# Why the electron gas never quite switches off

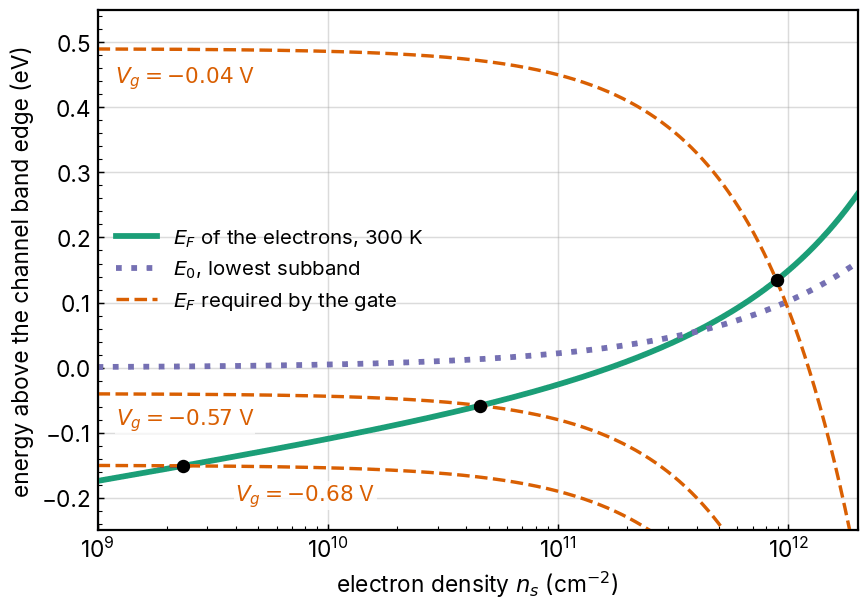

This is a calculated model transistor, with material values close to those of InAlAs on InGaAs. Electrons collect in a thin channel under a gate. If the channel were simply a capacitor plate, it would be empty below a gate voltage of −0.53 V. Yet the two lower orange curves, both beyond that limit, still meet the green one.

Follow them to the left. With few electrons, there is little charge to change the voltage across the barrier, so the orange curves level off. The green curve keeps falling: the Fermi level $E_F$ drops without limit as the density goes to zero. A falling curve that levels off and a rising one that starts infinitely deep must cross, so some electrons always remain.

They are the thermal tail, lifted from $E_F$ to the dotted level $E_0$ and above. Measure that lift at the leftmost dot and divide by $kT = 0.026$ eV: about six. $e^{-6}$ is small, but it isn't zero.

The model keeps two subbands; higher ones would add still more electrons here.

So what does emptying cost? Read the green curve at $10^9$ and $10^{10}$ cm⁻². The difference is close to $kT\ln 10$, the thermal price of each further factor of ten.

Run time: the run behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
